Response of the energy-related and time-related capacitance of a vertical GaN diode

The question

A vertical GaN p-n diode is charged from zero to a reverse voltage V. Its drift layer is uniformly doped, and its output capacitance falls as the inverse square root of the voltage. One condition is then changed at a time:

(a) the final voltage is doubled;
(b) the donor density is doubled;
(c) the uniform doping is replaced by a linearly rising one;
(d) the drift layer is thinned until it is fully depleted before V is reached;
(e) the built-in potential, first set to zero, is restored.

In which direction, and by how much, do the charge, the stored energy and the ratio of the two effective capacitances respond?

Conventions and premises

Reverse voltage counts as positive. The running voltage is v and its final value is V. Coss(v) = dQ/dv is the differential capacitance. The charge is a single-valued function of v, so trapping, leakage and avalanche current are set to zero. The charge and energy supplied by the circuit are

Qoss = ∫₀ⱽ Coss dv,  Eoss = ∫₀ⱽ v Coss dv.

The energy-related capacitance C_er is the constant capacitance that stores Eoss at V, so C_er = 2Eoss/V². The time-related capacitance C_tr is the constant capacitance that reaches V in the same time under the same constant current, so C_tr = Qoss/V. With the energy fraction f = Eoss/(Qoss V), division gives

ρ = C_er/C_tr = 2f

for any Coss(v) with finite integrals.

The power law

Let Coss = κ v^(−m) with 0 ≤ m < 1. The upper bound on m keeps the charge integral finite at v = 0. Integration gives

Qoss = κ V^(1−m)/(1−m),  Eoss = κ V^(2−m)/(2−m),

and therefore

f = (1−m)/(2−m),  ρ = 2(1−m)/(2−m).

In terms of the capacitance at the final voltage, C_V = κ V^(−m), the two effective values are C_tr = C_V/(1−m) and C_er = 2C_V/(2−m).

The diode before the change

The p side and the contact layer below the drift layer are taken as so heavily doped that their depletion widths are zero. The donors are fully ionised, the depletion edge is sharp, and the junction normal lies along the c axis. With donor density N, permittivity ε, area A and zero built-in potential, Poisson's equation gives a depletion width w that obeys

v = qNw²/(2ε).

The charge is Q = qNAw. Dividing dQ = qNA dw by dv = (qNw/ε) dw yields Coss = εA/w = A√(qεN/(2v)). This is the power law with m = 1/2, so f = 1/3 and ρ = 2/3.

For numbers, take 300 K and V = 400 V. The static dielectric constant of GaN along c is 10.4 (compiled value, Ioffe Institute). The model diode has an assumed donor density of 10¹⁶ cm⁻³, an assumed area of 1 mm² and an assumed drift layer thickness of 12 µm. Its depletion width at V is W = 6.78 µm, which fits into the drift layer. The results are

Qoss = 10.9 nC,  Eoss = 1.45 µJ,
C_V = 13.6 pF,  C_tr = 27.2 pF,  C_er = 18.1 pF.

A rule for the sign

Since Eoss = ∫ v dQ, the quotient Eoss/Qoss is the mean voltage at which the charge is delivered, and f is that mean divided by V. A change that moves charge towards high voltage raises f. A change that multiplies Coss by a constant leaves f as it was.

To make this precise, let a change turn C₁(v) into C₂(v) = h(v)C₁(v) at fixed V. Let ⟨…⟩ denote the mean over 0 < v < V with weight C₁. Then

f₂ − f₁ = (⟨vh⟩ − ⟨v⟩⟨h⟩)/(V⟨h⟩).

The numerator can be written as a double mean over two independent voltages v and v′:

⟨vh⟩ − ⟨v⟩⟨h⟩ = ½⟨⟨(v − v′)(h(v) − h(v′))⟩⟩.

If h never decreases with v, both brackets have the same sign or one of them vanishes, so f cannot fall. If h is also continuous and not constant, f rises. For a decreasing h the sign is reversed.

The rule also supplies a bound. A constant capacitance has f = 1/2. Any continuous Coss that never increases with voltage, and is not constant, therefore has f < 1/2 and C_er < C_tr.

Prediction by reasoning

(a) Doubled voltage. In the scaled voltage x = v/V the capacitance is C_V x^(−1/2). Its shape does not contain V, so f and ρ stay fixed. The charge grows as V^(1/2) and the energy as V^(3/2). Both effective capacitances fall as V^(−1/2).

(b) Doubled doping. Coss grows by the same factor √2 at each voltage, so h is constant. Charge, energy, C_er and C_tr all grow by √2, while f and ρ stay fixed.

(c) Linearly rising doping. Let the donor density be proportional to the distance from the junction, with its slope chosen so that the depletion width at V is still W. This holds C_V fixed. The voltage now varies as w³, because v = (q/ε)∫₀ʷ xN(x) dx. The relation Coss = εA/w still holds, so m drops from 1/2 to 1/3. Here h = (v/V)^(1/6), which rises with v and is below 1 for v < V. Charge and energy must both fall, and f must rise, so the charge falls by the larger fraction.

The slope of f gives the size. From f = 1 − 1/(2−m) follows df/dm = −1/(2−m)², which is −4/9 at m = 1/2. A step of −1/6 in m should raise f by about (4/9)(1/6) = 0.0741. The magnitude of the slope shrinks as m decreases, so this estimate is too high.

(d) Thinner drift layer. Let the thickness be reduced to an assumed 4 µm at unchanged doping. Up to the voltage V_p at which the layer is fully depleted, nothing changes. Above V_p the depletion width is pinned at the layer thickness, and Coss stays constant instead of falling further. Thus h = 1 below V_p and h = √(v/V_p) above it. Charge and energy both rise, and f rises as well, so the energy rises by the larger fraction. The new f must lie between 1/3 and 1/2.

(e) Built-in potential restored. Let it have an assumed value φ = 3 V. The junction then supports v + φ, and Coss = κ(v + φ)^(−1/2). Here h = √(v/(v+φ)), which rises with v and stays below 1. Charge and energy fall, while f rises.

The original Coss(v) is compared with those after changes (c), (d) and (e) in the plot, for an area of 1 mm² and a donor density of 10¹⁶ cm⁻³, which in (c) is replaced by the linear profile with the same C_V at 400 V; the layer in (d) is 4 µm thick, and φ in (e) is 3 V. Curves (c) and (e) lie below the original mainly at low voltage, (c) meeting it at V and (e) approaching it. Curve (d) follows the original up to V_p and stays level above it, so all three changes shift the weight of Coss towards high voltage.

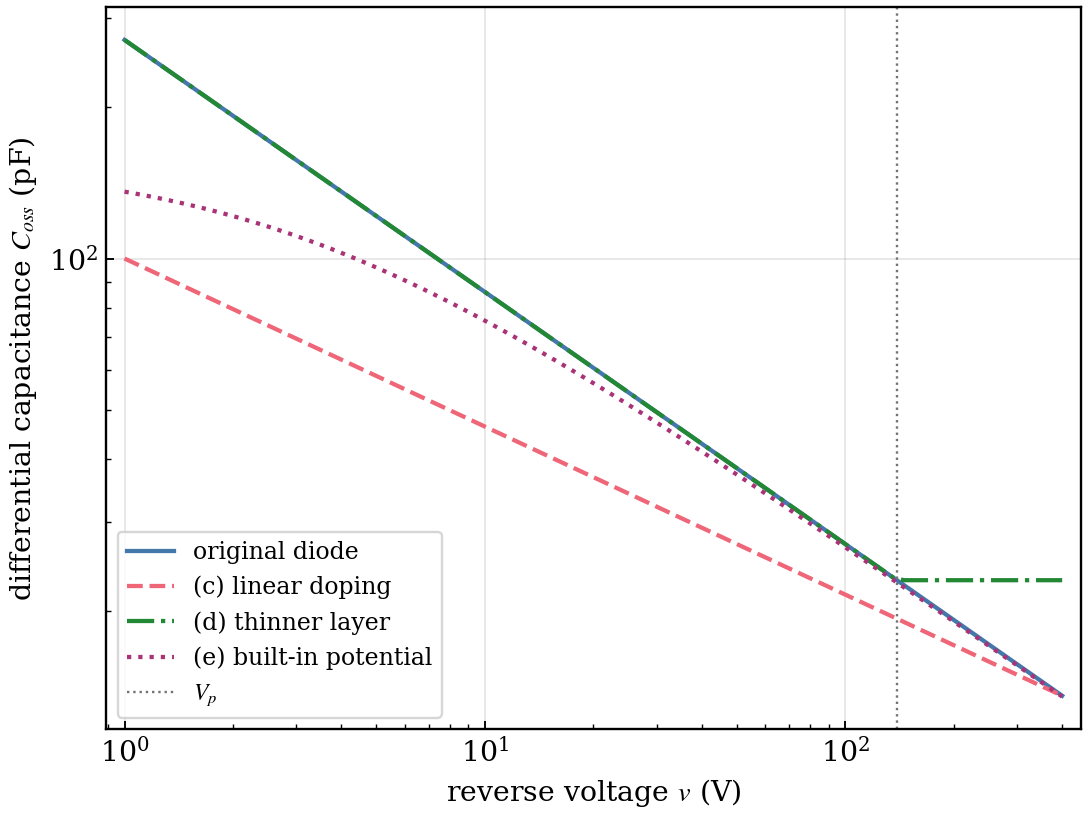

The sizes follow from an expansion for φ much smaller than V. The charge already exposed at zero bias need not be supplied by the circuit. Since depletion charge varies as the square root of the junction voltage, the missing fraction of Qoss is √(φ/V) to leading order. That charge would have been delivered at voltages of order φ, so its share of the energy is of order (φ/V)^(3/2). At voltages well above φ, Coss is lowered by the fraction φ/(2v). This removes κφ√V from an energy of (2/3)κV^(3/2), a fraction (3/2)φ/V. To leading order in √(φ/V), f therefore rises by the relative amount √(φ/V), here 8.7 percent. The ratio φ/V itself is 0.75 percent.

Check by calculation

(a) At the doubled voltage of 800 V the depletion width is 9.59 µm, still within the original drift layer, so m = 1/2 continues to apply. The charge becomes 15.4 nC and the energy 4.10 µJ. C_tr falls to 19.2 pF and C_er to 12.8 pF. Their ratio remains 2/3.

(b) At the doubled donor density and the original voltage, the charge is 15.4 nC and the energy 2.05 µJ. C_tr rises to 38.4 pF and C_er to 25.6 pF. Their ratio again remains 2/3. Changes (a) and (b) give the same charge, but the energy in (a) is twice that in (b), because the same charge is delivered at twice the mean voltage.

(c) With m = 1/3 the power-law result gives f = 2/5 and ρ = 4/5. The rise in f is 0.0667, below the estimate of 0.0741 as predicted. At fixed C_V,

C_tr: 2C_V → (3/2)C_V,  C_er: (4/3)C_V → (6/5)C_V.

The charge falls by one quarter and the energy by one tenth. The new values are 8.15 nC and 1.30 µJ. The donor density required at the depletion edge follows from V = qN(W)W²/(3ε), which gives N(W) = (3/2)N.

(d) Write d for the reduced thickness. Full depletion occurs at V_p = qNd²/(2ε) = 139 V. Let u = V_p/V = 0.348 and C_p = εA/d. The part below V_p contributes the charge 2C_pV_p and the energy (2/3)C_pV_p². Adding the constant-capacitance part gives

Qoss = C_p(V + V_p),
Eoss = C_p(V²/2 + V_p²/6),
f = (3 + u²)/(6(1 + u)).

The limits are correct: u = 1 returns 1/3, and u → 0 returns 1/2. Between them,

df/du = (u + 3)(u − 1)/(6(1 + u)²) < 0,

so each further thinning, which lowers u, raises f. For the model diode f = 0.386 and ρ = 0.772. Relative to the original diode, the charge is multiplied by (1 + u)/(2√u) = 1.14 and the energy by (3 + u²)/(4√u) = 1.32. The energy rises by the larger fraction, as the sign rule required.

(e) Set s = √(V + φ) and r = √φ. With the variable z = √(v + φ), the charge element is Coss dv = 2κ dz and the voltage is v = z² − r². Integration from r to s gives

Qoss = 2κ(s − r),
Eoss = (2κ/3)(s − r)²(s + 2r).

Because V = (s − r)(s + r), the energy fraction becomes

f = (s + 2r)/(3(s + r)) = (1/3)[1 + r/(s + r)].

For the model diode f = 0.360 and ρ = 0.720. The relative rise is 7.9 percent, compared with the leading-order estimate of 8.7 percent. The estimate is higher because it replaces s + r by the smaller quantity √V. The charge falls by 8.3 percent and the energy by 1.0 percent.

Consequence for the heat of charging

Let the diode be charged through a resistive path from a source of constant voltage V, with no other energy store in the circuit. The source supplies Qoss V, the diode takes up Eoss, and the path dissipates

D = Qoss V − Eoss = (1 − f)Qoss V.

For the original diode D = 2Eoss, which is 2.90 µJ. In change (a) the source voltage is doubled along with V. The following factors compare each changed diode with the original one.

Change | Qoss | Eoss | D | ρ
none | 1 | 1 | 1 | 0.667
(a) voltage doubled | 1.41 | 2.83 | 2.83 | 0.667
(b) doping doubled | 1.41 | 1.41 | 1.41 | 0.667
(c) linear doping | 0.750 | 0.900 | 0.675 | 0.800
(d) thinner layer | 1.14 | 1.32 | 1.05 | 0.772
(e) built-in potential | 0.917 | 0.990 | 0.881 | 0.720

In (a) and (b), where the shape of Coss(v/V) is preserved, stored energy and heat respond by the same factor. In (c), (d) and (e) charge delivery shifts towards high voltage. The quotient D/Eoss = 1/f − 1 then falls: the heat drops by a larger fraction than the stored energy in (c) and (e), and rises by a smaller fraction in (d).